Carrier density under compensation by triply charged metal vacancies: Te-doped GaP under P2

1. Premises and symbols

I consider a uniform n-type GaP crystal in equilibrium with a vapour that contains P2 at partial pressure p. The temperature T is fixed, and k is the Boltzmann constant. All densities are per unit volume of crystal. I write

n for the density of conduction electrons,
v = [V_Ga³⁻] for the density of gallium vacancies that carry three extra electrons,
N_D for the density of Te donors on phosphorus sites, each ionised to charge +1,
N_s for the density of gallium sites.

The premises are these.

(a) The vapour is ideal, and P2 exchanges phosphorus with the crystal in equilibrium.
(b) The vacancies are dilute and do not interact with each other or with the donors.
(c) The electrons are nondegenerate.
(d) N_D is fixed while p varies.
(e) Electrons, ionised donors and V_Ga³⁻ carry all the charge. Holes are left out at first; section 7 bounds their effect.

2. The free energy of one vacancy

I take a neutral Ga atom from a named site, put it into a gallium reservoir, and bring three electrons to the vacant site. Let g_v be the free energy of the crystal with this charged vacancy minus that of the perfect crystal. It includes the vibrational and internal contributions of the vacancy, but not the choice of site. The gallium reservoir gains μ_Ga and the electron reservoir loses 3μ_e, so the total change is

ΔG = g_v + μ_Ga − 3μ_e.

The vapour pressure enters through μ_Ga. Equilibrium between the crystal and its constituents requires

μ_Ga + μ_P = g_GaP,

where g_GaP is the free energy of the crystal per formula unit, taken at its defect-free value because the defects are dilute. Equilibrium with the dimer requires 2μ_P = μ_P2, and for an ideal gas

μ_P = ½μ° + ½kT ln(p/p°),

where μ° is the chemical potential of P2 at the standard pressure p°. Therefore

ΔG = g_v + g_GaP − ½μ° − ½kT ln(p/p°) − 3μ_e.

A higher phosphorus pressure lowers μ_Ga and so lowers the cost of a gallium vacancy. The factor ½ is there because one dimer supplies two phosphorus atoms.

3. From free energy to vacancy density

Let M be the number of gallium sites in the crystal, and let z = exp(−ΔG/kT). A state with j vacancies can be arranged in M!/[j!(M−j)!] ways, each with weight z^j. The sum over all states is (1+z)^M, by the binomial theorem. The mean number of vacancies is

z d/dz ln(1+z)^M = M z/(1+z).

Hence v = N_s z/(1+z). For z ≪ 1, which is the dilute premise, this becomes

v = N_s exp(−ΔG/kT).

The relative reduction of v that I drop here is z/(1+z), which is the fraction of vacant sites itself.

4. Replacing the electron chemical potential by n

Let D(E) be the density of conduction states per unit volume and energy, including spin, with lower edge E_c. In the nondegenerate case the Fermi function is replaced by exp[−(E−μ_e)/kT], and

n = N_c exp[(μ_e−E_c)/kT], with N_c = ∫ D(E) exp[−(E−E_c)/kT] dE over E ≥ E_c.

No particular band shape is needed, since its details are contained in N_c(T).

I can bound the error of this replacement. Put ζ = exp[(μ_e−E_c)/kT] and u = (E−μ_e)/kT. The Fermi function equals e^(−u)/(1+e^(−u)), and e^(−u) ≤ ζ throughout the band. The true electron density therefore lies between N_c ζ(1−ζ) and N_c ζ. The relative error is smaller than ζ, which is n/N_c in the Boltzmann form.

Solving for the chemical potential gives μ_e = E_c + kT ln(n/N_c). I insert this into ΔG and collect the terms that depend on neither p nor n in

W = 3E_c + ½μ° − g_v − g_GaP.

Then

−ΔG/kT = W/kT + ½ ln(p/p°) + 3 ln(n/N_c),

and the vacancy density becomes

v = C p^(1/2) n³, with C = N_s exp(W/kT)/(N_c³ p°^(1/2)).

This is the mass-action law of the reaction

½ P2(g) + 3 e⁻ ⇌ P_P + V_Ga³⁻,

in which an added phosphorus atom extends the crystal by one phosphorus site and one vacant gallium site. The coefficient C depends on T. It does not depend on p, n or N_D.

5. Charge neutrality

Each vacancy carries three negative charges, so neutrality reads

n + 3v = N_D.

With the mass-action law this is a cubic equation for n:

n + 3C p^(1/2) n³ = N_D.

Its left side rises strictly from zero without bound, so there is one positive solution. To separate scale from shape, I define

n_s = [N_D/(3C)]^(1/3) p^(−1/6), δ = n_s/N_D, x = n/n_s.

By this definition 3C p^(1/2) n_s³ = N_D. Dividing the neutrality equation by N_D gives

x³ + δx = 1.

The first term is the share of the donor charge balanced by vacancies, 3v/N_D. The second is the share balanced by electrons, n/N_D. One number, δ, therefore decides how the charge is divided.

The cubic can be solved in closed form. I set x = 2(δ/3)^(1/2) sinh θ. The left side becomes 2(δ/3)^(3/2) [4 sinh³θ + 3 sinh θ], and the bracket equals sinh 3θ. Thus

sinh 3θ = ½(3/δ)^(3/2),

x = 2(δ/3)^(1/2) sinh{⅓ arsinh[½(3/δ)^(3/2)]}.

6. Strong self-compensation

Strong self-compensation means δ ≪ 1. I want the limiting law together with a bound on its error, so I evaluate f(x) = x³ + δx − 1 at two points. At x = 1 it equals δ, which is positive. At x = 1 − δ/3 the expansion is

f(1−δ/3) = (1 − δ + δ²/3 − δ³/27) + (δ − δ²/3) − 1 = −δ³/27,

which is negative. Since f increases with x, its root lies between these points:

1 − δ/3 < n/n_s < 1.

From x³ = 1 − δx and x < 1 it also follows that

1 − δ < 3v/N_D < 1.

Both ratios are squeezed to 1 as δ → 0. The result is

[V_Ga³⁻] = N_D/3,

n = [N_D/(3C)]^(1/3) p^(−1/6).

The vacancies take up nearly all the donor charge, and the mass-action law then fixes the few electrons that remain. The limiting formula for n overestimates the solution of the cubic, since x < 1. At fixed T and N_D, in this limit, raising p by a factor 2⁶ halves n. Raising N_D by a factor 2³ at fixed T and p doubles n.

The condition δ ≪ 1 can be written as a condition on the doping. From the definition of n_s,

δ³ = 1/(3C p^(1/2) N_D²) = (N×/N_D)², with N× = (3C)^(−1/2) p^(−1/4).

Strong self-compensation therefore requires N_D ≫ N×. In the opposite case, N_D ≪ N×, the vacancy share obeys x³ < δ^(−3) = (N_D/N×)², because δx < 1. The vacancy share then vanishes and n approaches N_D. A higher phosphorus pressure lowers N× and brings compensation in at a lower donor density.

The full solution of the cubic is compared here with its two limiting laws, n = N_D and n = n_s, as N_D varies at fixed T and p, with both densities in units of N×. The limiting lines cross at N_D = N×. The solution stays below both, following the first at low doping and bending over to the second at high doping.

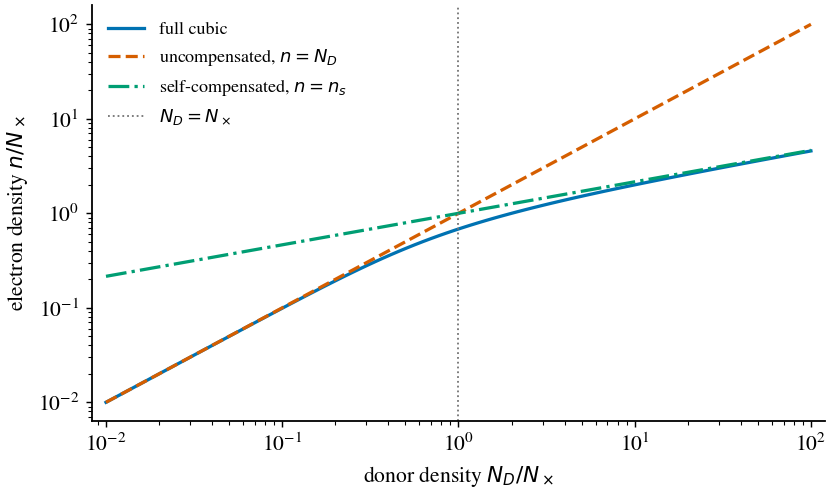

The exponents between these limits follow from the differential of the neutrality equation at fixed T:

dn + 3v(3 dn/n + ½ dp/p) = dN_D.

With s = 3v/N_D and n = (1−s)N_D, division by N_D gives

(1+2s) d ln n = d ln N_D − (s/2) d ln p.

Hence

∂ln n/∂ln p = −s/[2(1+2s)], ∂ln n/∂ln N_D = 1/(1+2s).

For s → 1 these become −1/6 and 1/3, in agreement with the limiting law. For s → 0 they become 0 and 1, as they must for uncompensated doping.

7. A bound on the effect of holes

Let n_i be the intrinsic carrier density. With nondegenerate holes as well, the hole density is n_i²/n, and neutrality becomes

n₁ + 3C p^(1/2) n₁³ = N_D + n_i²/n₁,

where n₁ is the electron density with holes included and n remains the solution without them. The added positive charge makes n₁ larger than n, so I write n₁ = λn with λ > 1. The left side is at least λ(n + 3C p^(1/2) n³) = λN_D. The right side is smaller than N_D + n_i²/n. Therefore

0 < n₁/n − 1 < n_i²/(n N_D).

Leaving out the holes is justified when this last ratio is small.

8. Numerical illustration: a model of Te-doped GaP

I take T = 1200 K, a P2 partial pressure of 10000 Pa and N_D = 2 × 10¹⁹ cm⁻³. The standard pressure is 100000 Pa. The material parameters are assumed values of a model crystal at this temperature:

N_s = 2.5 × 10²² cm⁻³ (assumed),
N_c = 2 × 10²⁰ cm⁻³ (assumed),
W = 0.9 eV (assumed),
n_i = 5 × 10¹⁶ cm⁻³ (assumed).

The densities below are therefore results of the model, not measured properties of GaP.

The mass-action coefficient at this pressure is

C p^(1/2) = N_s exp(W/kT)(p/p°)^(1/2)/N_c³ = 5.95 × 10⁻³⁶ cm⁶.

The crossover density is N× = 2.37 × 10¹⁷ cm⁻³, which lies below N_D. The limiting law gives

n_s = [N_D/(3C)]^(1/3) p^(−1/6) = 1.04 × 10¹⁸ cm⁻³,

[V_Ga³⁻] = N_D/3 = 6.67 × 10¹⁸ cm⁻³.

The compensation parameter is δ = 0.0519. The full cubic then gives x = 0.9827 and

n = 1.02 × 10¹⁸ cm⁻³,

[V_Ga³⁻] = (N_D − n)/3 = 6.33 × 10¹⁸ cm⁻³.

The limiting law overestimates n by 1.8 % and the vacancy density by 5.4 %. The vacancies balance a share s = 0.949 of the donor charge. The local pressure exponent is −0.1637, against a limiting value of −1/6.

Nondegeneracy, the small fraction of vacant sites and the neglect of holes can be checked with the same numbers. The ratio n/N_c is 0.0051, which bounds the relative error of the Boltzmann form. The fraction of vacant gallium sites is 2.5 × 10⁻⁴. The bound on the relative change of n due to holes is 1.2 × 10⁻⁴. Within this model, 2 × 10¹⁹ donors per cm³ leave 1.02 × 10¹⁸ conduction electrons per cm³.